Diffraction measures the angles between a crystal's cubic axes; electrical methods measure its polarisation. For a coherent In$_{0.2}$Ga$_{0.8}$As film on GaAs, the two are linked. Zinc-blende symmetry leaves one linear piezoelectric constant, $e_{14}$, with $P_x=2e_{14}\varepsilon_{yz}$ and its cyclic partners. For small strain, the tensor shear $\varepsilon_{yz}$ closes the angle of the $yz$ face by $\delta_x=2\varepsilon_{yz}$ radians. Hence

$$|\mathbf P|=|e_{14}|\sqrt{\delta_x^2+\delta_y^2+\delta_z^2}.$$

Side lengths have dropped out. Equal polarisations therefore require equal root-sum-squares of the angular deficits, however these are shared among the faces.

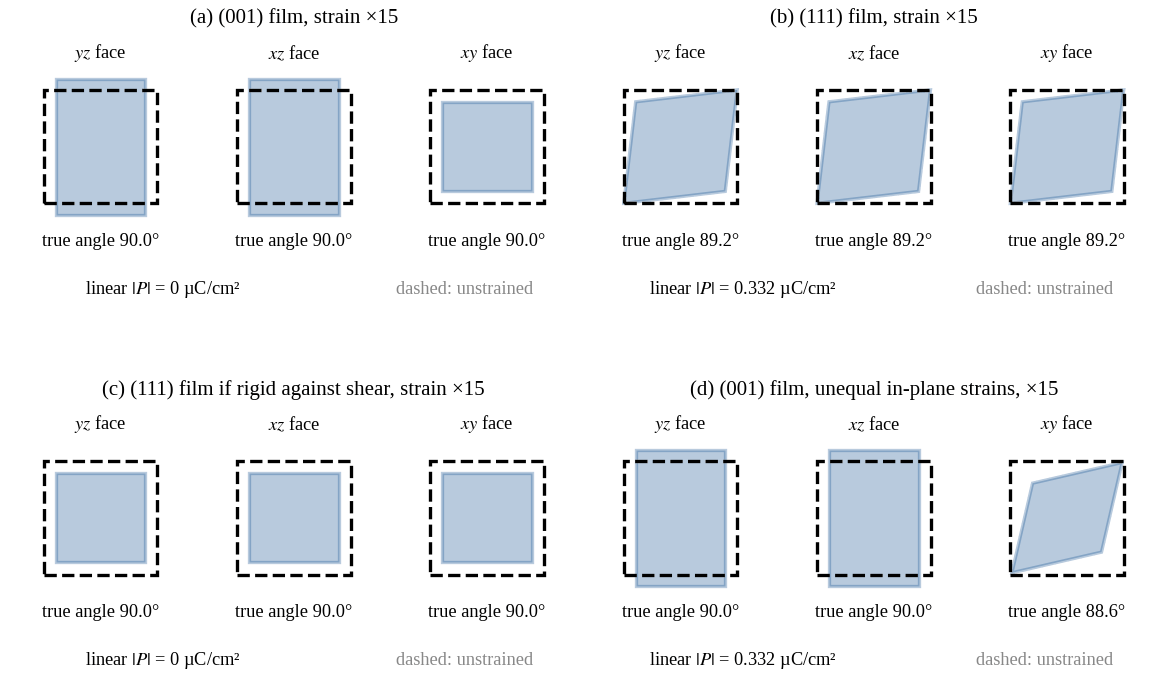

Panels (b) and (d) carry the same $|P|$, so the single deficit in (d) should be $\sqrt3\approx1.73$ times each deficit in (b). Subtracting the printed angles from 90° gives a ratio of 1.75, equal within their rounding. For the absolute scale, convert the deficit in (d) to radians and multiply by the interpolated $|e_{14}|=13.7$ µC/cm²: the result is 0.33 µC/cm².

The printed polarisations come from the same linear, zero-field model, so this agreement tests the geometry, not $e_{14}$. In a real (111) film, second-order piezoelectricity could lower $|P|$ by roughly 40%, and converting a measured angle into polarisation must include it.